# Curvature inside and outside a circular film patch: inferring stress, patch radius and Poisson ratio

A circular Cr patch in tension bends the free fused-silica disc that carries it. Inside the patch the disc takes up one curvature, the same in every direction. Outside, the radial and hoop curvatures differ, and their dependence on radius contains the Poisson ratio of the disc. Slope readings from both regions therefore determine three unknowns: the film force per length $f$, the patch radius $a$ and the Poisson ratio $\nu$.

## The problem

A blank of radius $R$ = 50 mm and thickness $h_s$ = 0.5 ± 0.001 mm carries a concentric patch of film thickness $h_f$ = 100 ± 1 nm. The slope $s=dw/dr$ of the film-side surface is read along a radius before and after deposition, and the difference is tabulated. The slopes were made for this exercise and are rounded to whole µrad, where one µrad stands for a rise of one nm per mm.

| Region | $r$ (mm) | $s$ (µrad) |
|---|---:|---:|
| inside | 10 | 251 |
| inside | 15 | 376 |
| inside | 20 | 502 |
| inside | 25 | 626 |
| outside | 33 | 712 |
| outside | 38 | 668 |
| outside | 43 | 638 |
| outside | 48 | 619 |

Each slope has an independent error of zero mean and standard deviation $u$ = 1 µrad, rounding included. The radii of the readings and $R$ are taken as free of error. Young's modulus of the blank is an assumed parameter, $E$ = 70 GPa, so the film force and film stress found below belong to this model.

**Find** $a$, $\nu$, $f$ and the film stress $\sigma=f/h_f$, each with its standard uncertainty.

## Premises and signs

- The disc is a thin, isotropic, linearly elastic plate with a free edge. Its supports exert no force that changes between the two scans.
- The film is much thinner than the disc. Its bending stiffness, and the change of its stress as the disc bends, are dropped.
- The film force per length $f=\sigma h_f$ is equal in all in-plane directions and uniform over $r<a$. It is zero for $r>a$.
- Deflections are small enough for linear plate theory. As a criterion we require the rim deflection to stay below a tenth of $h_s$.

The $z$ axis points out of the film-side face and starts at the midplane of the disc. The deflection $w$ is positive along $z$, and $f>0$ means tension. With the slope $\phi=dw/dr$, the curvatures are

$$\kappa_r=\frac{d\phi}{dr},\qquad \kappa_\theta=\frac{\phi}{r}.$$

Positive curvature makes the film side concave.

## Forward model

### Moments and equilibrium

Bending strains the disc by $-z\kappa_r$ and $-z\kappa_\theta$. The moment per length is the integral of stress times $z$ through the disc, plus the film's contribution $f$ times its lever arm $h_s/2$:

$$M_r=m-D(\kappa_r+\nu\kappa_\theta),\qquad M_\theta=m-D(\kappa_\theta+\nu\kappa_r),$$

$$D=\frac{Eh_s^3}{12(1-\nu^2)},\qquad m=\begin{cases} f h_s/2, & r<a\\ 0, & r>a.\end{cases}$$

A uniform stretch of the midplane adds no moment, because $\int z\,dz=0$ through the disc.

There is no transverse load, so the transverse shear force vanishes and moment balance reads

$$\frac{d(rM_r)}{dr}-M_\theta=0.$$

Within each region $m$ is constant and cancels. What remains is

$$r\phi''+\phi'-\frac{\phi}{r}=0,$$

with solutions $r$ and $1/r$. The slope is finite at the centre, hence

$$\phi=\kappa r\quad(r<a),\qquad \phi=Ar+\frac{B}{r}\quad(r>a).$$

### Three conditions

1. The slope is continuous at $r=a$, since a kink would be an infinite curvature: $\kappa=A+B/a^2$.
2. The radial moment is continuous at $r=a$. From here on $m$ denotes its value inside the patch, $fh_s/2$:

$$(1+\nu)\kappa-(1+\nu)A+(1-\nu)\frac{B}{a^2}=\frac{m}{D}.$$

3. The radial moment vanishes at the free edge: $(1+\nu)A=(1-\nu)B/R^2$.

Inserting the first condition in the second gives $B/a^2+B/a^2=m/D$. We define

$$C=\frac{B}{a^2}=\frac{1}{2}\,\frac{m}{D}=\frac{3f(1-\nu^2)}{Eh_s^2},\qquad q=\frac{1-\nu}{1+\nu}.$$

Condition 3 then gives $A=Cq\,a^2/R^2$, and the curvature inside is

$$\boxed{\kappa=\frac{3f(1-\nu^2)}{Eh_s^2}\left[1+\frac{1-\nu}{1+\nu}\,\frac{a^2}{R^2}\right]}$$

Outside,

$$\kappa_r=C\left[q\frac{a^2}{R^2}-\frac{a^2}{r^2}\right],\qquad \kappa_\theta=C\left[q\frac{a^2}{R^2}+\frac{a^2}{r^2}\right].$$

At the patch edge the hoop curvature is continuous, because it equals $\phi/r$. The radial curvature drops by $m/D$ on going outwards. The mean curvature $(\kappa_r+\kappa_\theta)/2=A$ is the same everywhere outside.

### Two checks

**Full coverage.** For $a=R$ the bracket becomes $2/(1+\nu)$, and $\kappa=6f(1-\nu)/(Eh_s^2)$, which is Stoney's formula.

**Energy.** The total energy is a quadratic bending term minus a term linear in the deflection, the work of $m$. At the minimum, twice the bending energy equals that work. After division by $2\pi$ this reads

$$D\int_0^R(\kappa_r^2+\kappa_\theta^2+2\nu\kappa_r\kappa_\theta)\,r\,dr=m\,a\,\phi(a)=m\,a^2\kappa,$$

and the solution above satisfies it.

## Inversion

The readings give the three coefficients $\kappa$, $A$ and $B$. The model relations are then solved in sequence:

$$C=\kappa-A,\qquad a=\sqrt{\frac{B}{\kappa-A}},\qquad q=\frac{AR^2}{B},\qquad \nu=\frac{1-q}{1+q},$$

$$f=\frac{(\kappa-A)\,E h_s^2}{3(1-\nu^2)}.$$

Neither $E$ nor $h_s$ enters $a$ or $\nu$. The modulus enters $f$ as a factor, so the slopes and dimensions determine $f/E$.

### Least-squares coefficients

Inside, one coefficient is fitted to the four readings:

$$\kappa=\frac{\sum_{\rm in} r_is_i}{\sum_{\rm in} r_i^2}.$$

Outside, $n=4$ readings are fitted with two coefficients. With

$$S_1=\sum_{\rm out}r_i^2,\quad S_2=\sum_{\rm out}\frac1{r_i^2},\quad T_1=\sum_{\rm out}r_is_i,\quad T_2=\sum_{\rm out}\frac{s_i}{r_i},\quad \Delta=S_1S_2-n^2,$$

the normal equations $S_1A+nB=T_1$ and $nA+S_2B=T_2$ give

$$A=\frac{S_2T_1-nT_2}{\Delta},\qquad B=\frac{S_1T_2-nT_1}{\Delta}.$$

The results are:

- $\kappa$ = 25.07 µrad/mm
- $A$ = 5.122 µrad/mm
- $B$ = 0.01794 mm

The sum of squared residuals over all eight readings, divided by $u^2$, is 3.62. Eight readings minus three coefficients give an expected value of 5, and the sum lies below it.

### Parameters

The difference $\kappa-A$ is $C$ = 19.94 µrad/mm. It follows that

- $a$ = 30.00 mm, which lies between the last inside and the first outside reading, as the sorting of the table requires;
- $q$ = 0.7136 and $\nu$ = 0.167;
- $f$ = 119.7 N/m, and $\sigma$ = 1.197 GPa, tensile.

Just inside the edge the radial curvature is $\kappa$. Just outside it is $A-C$ = −14.8 µrad/mm. The disc is thus concave along the radius on one side of the edge and convex on the other.

How does the slope run between the last inside reading and the first outside one? The plot shows the eight readings and the fitted slope against radius, with $\kappa$, $A$ and $B$ held at the values found above. The slope rises in proportion to $r$ up to a sharp peak at the inferred patch edge, $a$ = 30.00 mm, and then falls ever more gently towards the rim.

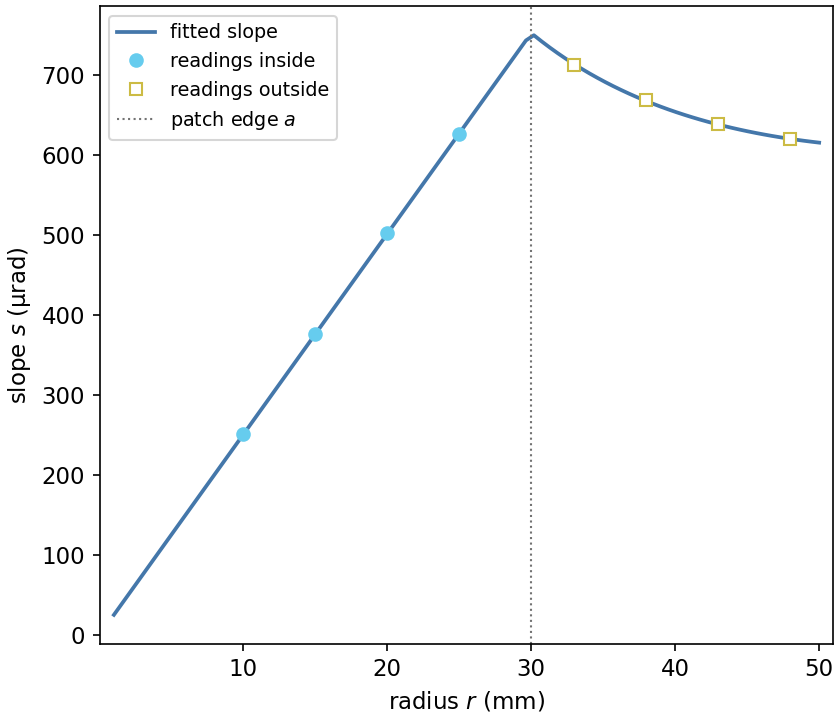

Integrating the slope from the centre to the rim gives the deflection

$$w(R)-w(0)=\frac{\kappa a^2}{2}+\frac{A(R^2-a^2)}{2}+B\ln\frac{R}{a},$$

which is 0.0245 mm. This is below a tenth of $h_s$, so the stated criterion is met.

## How errors in the data carry through

### From slopes to coefficients

The coefficients are linear in the slopes. For independent errors of equal standard deviation $u$,

$$V_\kappa=\frac{u^2}{\sum_{\rm in}r_i^2},\qquad V_A=\frac{u^2S_2}{\Delta},\qquad V_B=\frac{u^2S_1}{\Delta},\qquad V_{AB}=-\frac{nu^2}{\Delta}.$$

The errors of $A$ and $B$ are anticorrelated: a fit that raises one tends to lower the other. The error of $\kappa$ is independent of both, since it comes from other readings.

Lagrange's identity rewrites the determinant as a sum over pairs of outside readings:

$$\Delta=\sum_{i<j}\left(\frac{r_i}{r_j}-\frac{r_j}{r_i}\right)^2.$$

It vanishes if all outside radii coincide, and each pair contributes more as its radii move apart. Here $\Delta$ = 1.29. The standard uncertainties are 0.027 µrad/mm for $\kappa$, 0.045 µrad/mm for $A$ and 7.2 × 10⁻⁵ mm for $B$.

### From coefficients to parameters

To first order, the logarithm of $q=AR^2/B$ changes by

$$\frac{\delta q}{q}=\frac{\delta A}{A}-\frac{\delta B}{B}.$$

Differentiating $\nu=(1-q)/(1+q)$ gives $\delta\nu=-2\,\delta q/(1+q)^2$. Since $1-\nu^2=4q/(1+q)^2$,

$$\delta\nu=-\frac{1-\nu^2}{2}\,\frac{\delta q}{q}.$$

The patch radius obeys

$$\frac{\delta a}{a}=\frac12\left(\frac{\delta B}{B}-\frac{\delta\kappa-\delta A}{C}\right).$$

For the film force, the factor $1/(1-\nu^2)$ contributes $2\nu\,\delta\nu/(1-\nu^2)=-\nu\,\delta q/q$. Hence

$$\frac{\delta f}{f}=\frac{\delta\kappa-\delta A}{C}-\nu\left(\frac{\delta A}{A}-\frac{\delta B}{B}\right)+2\frac{\delta h_s}{h_s}+\frac{\delta E}{E}.$$

The relative error of $q$ reaches $f$ multiplied by $\nu$.

### Variances

Squaring and averaging, with the covariance kept, gives

$$\left(\frac{u_q}{q}\right)^2=\frac{V_A}{A^2}+\frac{V_B}{B^2}-\frac{2V_{AB}}{AB},$$

$$\left(\frac{2u_a}{a}\right)^2=\frac{V_B}{B^2}+\frac{V_\kappa+V_A}{C^2}+\frac{2V_{AB}}{BC}.$$

With $g_A=1/C+\nu/A$ and $g_B=\nu/B$, the slope errors alone contribute to $f$

$$\left(\frac{u_f}{f}\right)^2_{\rm slopes}=\frac{V_\kappa}{C^2}+g_A^2V_A+g_B^2V_B-2g_Ag_BV_{AB}.$$

Because $V_{AB}$ is negative, the covariance enlarges the uncertainties of $q$ and $f$ and reduces that of $a$.

The relative contributions to the film stress are:

| Source | Contribution to $u_\sigma/\sigma$ (%) |
|---|---:|
| slope readings | 0.46 |
| disc thickness, $2u_{h_s}/h_s$ | 0.40 |
| film thickness, $u_{h_f}/h_f$ | 1.0 |

The three sources are taken as independent and added in quadrature. The film thickness contributes most. The first two make up the uncertainty of $f$. The assumed $E$ carries no uncertainty in this budget; another choice of $E$ rescales $f$ and $\sigma$ in proportion.

### A single shifted reading

Suppose the outermost slope is read too high by $u$, at $r_4$ = 48 mm. The fit formulas give

$$\delta A=\frac{u}{\Delta}\left(S_2r_4-\frac{n}{r_4}\right),\qquad \delta B=\frac{u}{\Delta}\left(\frac{S_1}{r_4}-nr_4\right).$$

The first-order formulas predict $\delta\nu$ = −0.00411 and $\delta f/f$ = −0.300 %. Repeating the whole fit with the changed reading gives −0.00411 and −0.298 %. The two routes differ by 0.1 % and 0.8 % of the predicted shifts.

### A common scale error

If a calibration error multiplies all slopes by $1+\epsilon$, then $\kappa$, $A$ and $B$ acquire the same factor. It cancels in $q=AR^2/B$ and in $a^2=B/(\kappa-A)$. So $\nu$ and $a$ are unchanged, while $f$ is multiplied by $1+\epsilon$. Such an error is shared by all readings and does not average out in the fit.

## What Stoney's formula would give here

Reading the inside curvature as if the film covered the whole disc yields an apparent force $f_{\rm St}=\kappa Eh_s^2/[6(1-\nu)]$. Dividing by the true $f$ of the model gives

$$\frac{f_{\rm St}}{f}=\frac12\left[(1+\nu)+(1-\nu)\frac{a^2}{R^2}\right].$$

For $a<R$ and $\nu<1$ this is below 1, so the force is underestimated. With the inferred parameters the ratio is 0.733.

## Answer

| Parameter | Value | Standard uncertainty |
|---|---:|---:|
| patch radius $a$ (mm) | 30.00 | 0.04 |
| Poisson ratio $\nu$ | 0.167 | 0.006 |
| film force $f$ (N/m) | 119.7 | 0.7 |
| film stress $\sigma$ (GPa) | 1.197 | 0.014 |

The values of $f$ and $\sigma$ hold for the assumed $E$ = 70 GPa. Those of $a$ and $\nu$ follow from the slopes, the reading radii and $R$ under the premises listed above.